**In-plane distortion of a flattened wafer from a radially varying film force**

Cover each solution until you have tried its problem. At each line marked "Predict", stop and commit to an answer before reading on.

**Conventions and premises**

A circular wafer has radius A, thickness h, Young's modulus E and Poisson's ratio v. It is isotropic, linearly elastic and in plane stress. A thin film on its front face carries an equal stress in all in-plane directions. The film force F(r) is film stress times film thickness, a force per length, positive for tension. It is the force present in the flattened state, and it is bounded and piecewise continuous.

The chuck holds the wafer flat and exerts no in-plane force. The in-plane displacement is therefore taken as the same at every depth. The radial displacement u(r) is measured from the flat wafer without film and is positive outward. A prime means d/dr.

**Problem 1. Force balance**

Find the differential equation that links u(r) to F(r).

Predict: does a uniform F appear in this equation, or does it enter elsewhere?

**Solution 1.** The radial strain is u′ and the hoop strain is u/r. With the membrane stiffness K = Eh/(1 − v²), wafer and film together carry the forces per length

N_r = K(u′ + v u/r) + F
N_θ = K(u/r + v u′) + F

Take a small sector between r and r + dr with opening angle dθ. The radial forces on its two curved sides differ by (rN_r)′ dr dθ. The hoop forces on its straight sides pull inward with N_θ dr dθ. Friction is absent, so these two terms balance:

(rN_r)′ = N_θ, or N_r′ + (N_r − N_θ)/r = 0

Insert the two forces. The terms in v cancel, and what remains is

K(u″ + u′/r − u/r²) + F′ = 0

The bracket is the derivative of (ru)′/r, so

[(ru)′/r]′ = −F′/K

Only the gradient of F drives this equation. A uniform F enters through the condition at the wafer edge.

**Problem 2. Two integrations**

Integrate the equation, using I(r) = ∫₀ʳ F(s) s ds. Allow F to jump at some radius.

Predict: how many constants survive if the centre of the wafer stays in place?

**Solution 2.** The first integration gives

(ru)′/r = −F/K + 2C

At a jump of F, both u and N_r are continuous. Hence Ku′ + F is continuous, and so is (ru)′/r + F/K. The constant C is therefore the same on both sides of the jump.

Multiply by r and integrate from the centre:

ru = −I(r)/K + Cr² + D

Since F is bounded, I(r)/r goes to zero at the centre. A finite u there requires D = 0. One constant survives:

u = −I(r)/(Kr) + Cr

**Problem 3. The free edge**

Determine C and write the displacement in full.

Predict: which quantity vanishes at r = A, the wafer stress or the total force N_r?

**Solution 3.** The total force vanishes, because nothing pulls on the rim from outside. To evaluate it, differentiate u with I′ = Fr:

u′ = −F/K + I(r)/(Kr²) + C

Put u and u′ into N_r. The local F cancels:

N_r = (1 − v) I(r)/r² + (1 + v)KC

Setting N_r(A) = 0 gives

C = −(1 − v) I(A)/[(1 + v)KA²]

With 1/K = (1 − v²)/(Eh), the displacement becomes

**u(r) = −((1 − v)/(Eh)) [(1 + v) I(r)/r + (1 − v) r I(A)/A²]**

Check it with a uniform force F₀. Then I(r) = F₀r²/2, and the bracket sums to F₀r. The result is u = −(1 − v)F₀r/(Eh), the equal biaxial contraction of a wafer under the stress −F₀/h.

**Problem 4. When is the distortion a pure magnification?**

A magnification error has the form u = mr with constant m. Find every F(r) that produces it.

Predict: can a nonuniform F be arranged so that its two terms in u combine into a straight line?

**Solution 4.** Introduce the area mean of the film force inside radius r:

M(r) = 2I(r)/r²

The displacement divided by radius is then

u/r = −((1 − v)/(2Eh)) [(1 + v)M(r) + (1 − v)M(A)]

For u/r to be constant, M(r) must be constant. Then I(r) is proportional to r², and differentiation gives the same F at every point where F is continuous. No nonuniform arrangement works. Apart from values at isolated jump radii, a uniform F is both necessary and sufficient for a pure magnification.

At the rim the two terms merge:

u(A) = −(1 − v) A M(A)/(Eh)

The rim displacement thus depends on the mean film force alone. The displacement at smaller radii also depends on how that force is distributed.

**Problem 5. A film with an exclusion ring**

Let F = F₀ for r < b and F = 0 for b < r < A. Find u in both regions.

Predict: is the pattern under the film distorted, or merely magnified?

**Solution 5.** Under the film I(r) = F₀r²/2, and in the bare ring I(r) = F₀b²/2. With β = b/A, the region under the film has

u = m₁r, m₁ = −((1 − v)F₀/(2Eh)) [(1 + v) + (1 − v)β²]

It is merely magnified. In the ring,

u = −((1 − v)F₀b²/(2Eh)) [(1 + v)/r + (1 − v) r/A²]

Subtract m₁r from the ring displacement. The terms in 1 − v inside the brackets cancel, leaving

u − m₁r = q(r − b²/r), q = (1 − v²)F₀/(2Eh)

Under a tensile film, points in the ring therefore lie outside the positions that the inner magnification would give them.

**Problem 6. Removing the best magnification**

An alignment model fits one magnification m to marks spread evenly over the whole wafer area. The marks were printed before the film was deposited. Find m and the residual e(r) = u − mr.

Predict: does the residual under the film remain zero?

**Solution 6.** Minimise ∫₀ᴬ (u − mr)² r dr. Setting the derivative with respect to m to zero gives

m = (4/A⁴) ∫₀ᴬ u r² dr

Write u as m₁r plus the extra ring term from Problem 5. The ring term contributes

(4q/A⁴) ∫ from b to A of (r³ − b²r) dr = q(1 − β²)²

Hence

m = m₁ + q(1 − β²)²

The ring has pulled the fit away from m₁, so the residual under the film is no longer zero:

e(r) = −q(1 − β²)² r for r ≤ b
e(r) = q[r − b²/r − (1 − β²)² r] for r ≥ b

At the rim this becomes

e(A) = qAβ²(1 − β²)

For q > 0 the residual falls linearly up to r = b. In the ring its slope is q[1 + b²/r² − (1 − β²)²], which is positive because (1 − β²)² < 1. The residual therefore has its minimum at the film edge and its maximum at the rim.

**Problem 7. Tungsten on silicon**

A silicon wafer of radius 150 mm and thickness 0.775 mm carries a tungsten film 100 nm thick. The film stops 3 mm before the wafer edge. Its tensile stress in the flattened state has the assumed uniform value 1 GPa. Find the fitted magnification and the residual.

Silicon is cubic, while the derivation needs an isotropic wafer. Replace it by an isotropic model with the Voigt averages of the bulk and shear moduli:

B = (C11 + 2C12)/3, G = (C11 − C12 + 3C44)/5

The compiled values (Oses 2018, temperature not stated) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa.

Predict: which is larger in magnitude, the residual at the film edge or the residual at the rim?

**Solution 7.** First convert the moduli:

E = 9BG/(3B + G) = 166 GPa
v = (3B − 2G)/(6B + 2G) = 0.218

The film force is F₀ = 100 N/m, the film edge lies at b = 147 mm, and β = 0.980. The formulas of Problems 5 and 6 give

magnification under the film: m₁ = −0.5997 ppm
fitted magnification: m = −0.5991 ppm

The displacement before the fit and the residual after it are:

r = 75 mm: u = −45.0 nm, e = −0.0436 nm
r = 147 mm: u = −88.2 nm, e = −0.0855 nm
r = 148.5 mm: u = −87.9 nm, e = 1.02 nm
r = 150 mm: u = −87.7 nm, e = 2.12 nm

The rim has the larger residual. Comparing the two formulas shows why: the ratio of the rim residual to the magnitude at the film edge is β/(1 − β²), which exceeds 1 here.

Predict: if the ring is narrow, does the rim residual depend on the wafer radius?

Let w = A − b be the ring width. Then 1 − β² = 2w/A − w²/A². To first order in w/A, the radius cancels:

e(A) ≈ 2qw = (1 − v²)F₀w/(Eh)

For the present ring this estimate gives 2.23 nm, against 2.12 nm from the full expression. At fixed film force and wafer thickness, the leading rim residual is proportional to the width of the exclusion ring.

The residual e(r) is plotted against radius for the present ring width of 3 mm and for wider rings of 15 mm and 30 mm, with the film force held at 100 N/m, the wafer radius at 150 mm, its thickness at 0.775 mm and its elastic constants unchanged. Each curve falls linearly to its minimum at the film edge, then climbs through the bare ring to its maximum at the rim. Among these three widths, a wider ring gives both a deeper minimum and a higher rim value.

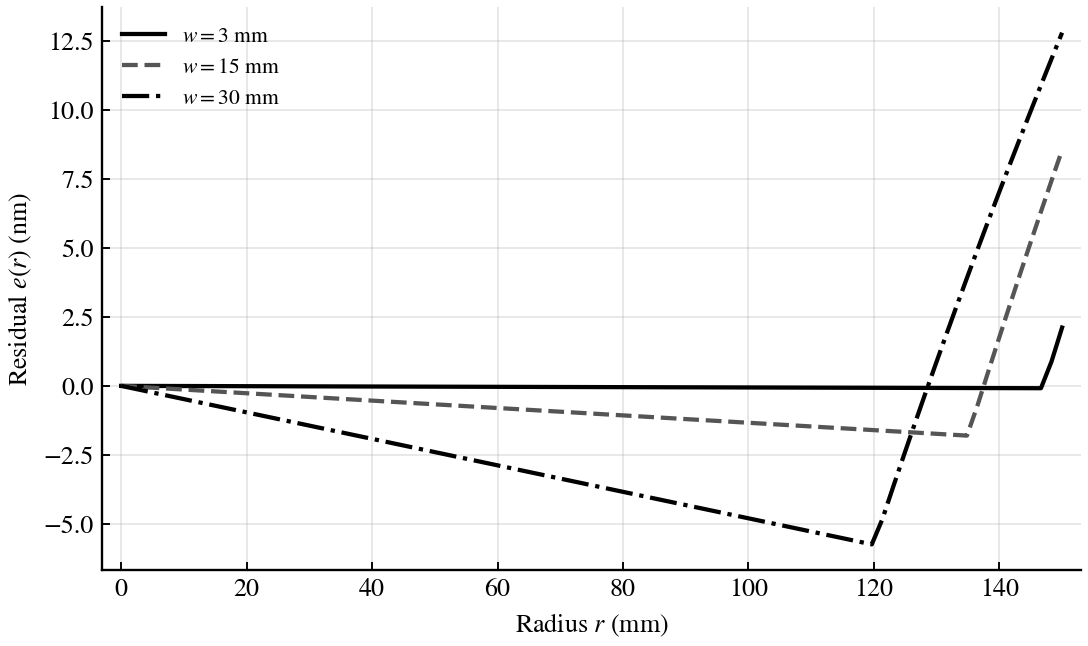

These displacements belong to the isotropic model wafer with the assumed film stress and a sharp film edge. Within that model, the fit subtracts mr from u, and the exclusion ring leaves the residual e(r).